**Problem.** A thick metal plate, initially at $T_i$, is exposed from $t=0$ to steam condensing at $T_f$. Find how its temperature scales, the limiting laws with their corrections, and the crossovers.

**Premises.** The plate is the half-space $x>0$ with constant conductivity $k$, volumetric heat capacity $\rho c$, diffusivity $\alpha=k/(\rho c)$ and surface coefficient $h$. At $x=0$, $-k\,\partial_xT=h(T_f-T)$. The solution is bounded, and $T\to T_i$ as $x\to\infty$.

**(a) Scaling**

Let $\theta=(T-T_i)/(T_f-T_i)$, $X=hx/k$, $s=t/\tau$ and $\tau=k\rho c/h^2$. Then

$$\theta_s=\theta_{XX},\qquad \theta(X,0)=0,\qquad -\theta_X(0,s)=1-\theta(0,s).$$

No parameter remains, so $\theta$ depends on two groups:

$$b=\sqrt s=\frac{h\sqrt{\alpha t}}{k},\qquad \eta=\frac{X}{2b}=\frac{x}{2\sqrt{\alpha t}}.$$

**(b) Solution**

The function $\varphi=\theta-\theta_X$ obeys the same heat equation, starts at 0 and equals 1 at the surface. Hence $\varphi=\operatorname{erfc}\eta$. The bounded solution for $\theta$ is

$$\theta=\int_0^\infty e^{-u}\operatorname{erfc}\!\left(\eta+\frac{u}{2b}\right)du .$$

Integrating by parts and completing the square gives

$$\boxed{\theta=\operatorname{erfc}\eta-e^{hx/k+b^2}\operatorname{erfc}(\eta+b)}$$

**(c) Regimes**

*Small $b$, fixed $\eta$ (small $h$ at fixed $x,t$).* Put $u=2bw$ and expand $e^{-2bw}$:

$$\theta=2b\left[\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta\right]-b^2\left[(1+2\eta^2)\operatorname{erfc}\eta-\frac{2\eta e^{-\eta^2}}{\sqrt\pi}\right]+O(b^3).$$

At the surface $\theta=2b/\sqrt\pi-b^2+O(b^3)$. With $q=h(T_f-T_i)$, the leading rise is the constant-flux result $2q\sqrt{t/(\pi k\rho c)}$.

*Large $b$, fixed $\eta$ (large $h$).* Expand erfc in $u/2b$:

$$\theta=\operatorname{erfc}\eta-\frac{e^{-\eta^2}}{\sqrt\pi\,b}+\frac{\eta e^{-\eta^2}}{\sqrt\pi\,b^2}+O(b^{-3}).$$

At fixed $x$ and $t\to\infty$ this becomes $\theta=1-(1+X)/(\sqrt\pi\,b)+O(b^{-3})$.

*Small $\eta$, fixed $b$.* The surface condition supplies the slope:

$$\theta=1-e^{b^2}\operatorname{erfc}b\,(1+2b\eta)+O(\eta^2).$$

*Large $\eta$, fixed $b$.* Use $\operatorname{erfc}z=\dfrac{e^{-z^2}}{z\sqrt\pi}\left(1-\dfrac{1}{2z^2}+\dots\right)$ in both terms:

$$\theta=\frac{b\,e^{-\eta^2}}{\sqrt\pi\,\eta^2}\left[1-\frac b\eta+\frac{2b^2-3}{2\eta^2}+O(\eta^{-3})\right].$$

**(d) Crossovers**

- **Surface:** the leading laws $2b/\sqrt\pi$ and $1$ meet at $b=\sqrt\pi/2$, so $t_c=\pi\tau/4$. Half the full rise is reached at $b=0.769$.
- **Deep tail:** for $\eta\gg1$ at any $b$, the leading terms combine to $\theta\simeq b\,e^{-\eta^2}/[\sqrt\pi\,\eta(\eta+b)]$. The prefactor changes form at $\eta=b$, or $x=2ht/(\rho c)$.

The surface temperature leaves the constant-flux line gradually and bends towards the plateau at 1; where the two leading laws meet, it has reached only 0.539. The plot shows the full solution at $\eta=0$ against $b$, together with both leading laws. In these variables no other parameter has to be fixed.

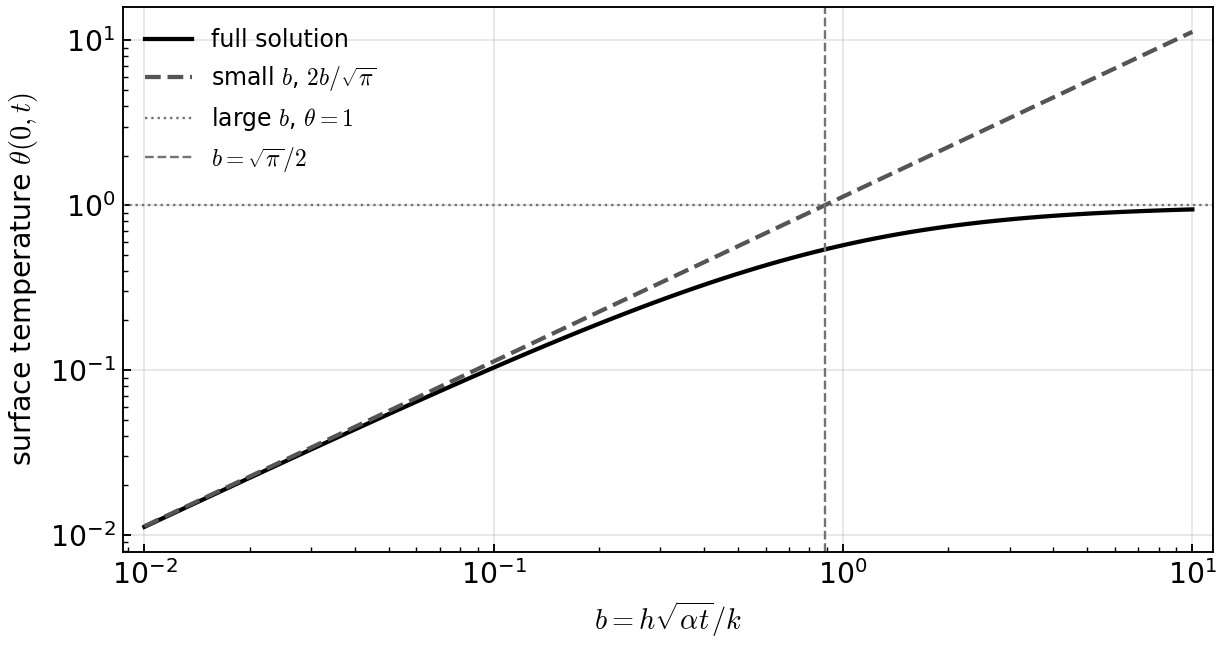

**(e) Numbers**

Take a model metal plate with assumed $k=400$ W/(m K), $\rho c=3.5 \times 10^{6}$ J/(m³ K) and $h=10^{5}$ W/(m² K). The given data are $T_i=353$ K, $T_f=373$ K and thickness $L=0.3$ m. Then $k/h=4$ mm, $\tau=0.140$ s and $t_c=0.110$ s.

| $t$ (s) | $b$ | Surface rise (K) | Two-term law (K) |
|---|---|---|---|
| 0.001 | 0.0845 | 1.77 | 1.76 (small $b$) |
| 0.1 | 0.845 | 10.5 | – |
| 10 | 8.45 | 18.7 | 18.7 (large $b$) |

**Thickness check.** The integral in (b) gives $\theta\le\operatorname{erfc}\eta$. At $x=L$ and the last time this bound is $3.5 \times 10^{-10}$. If the back face is held at $T_i$, the maximum principle limits the difference in $\theta$ between plate and half-space to the same number.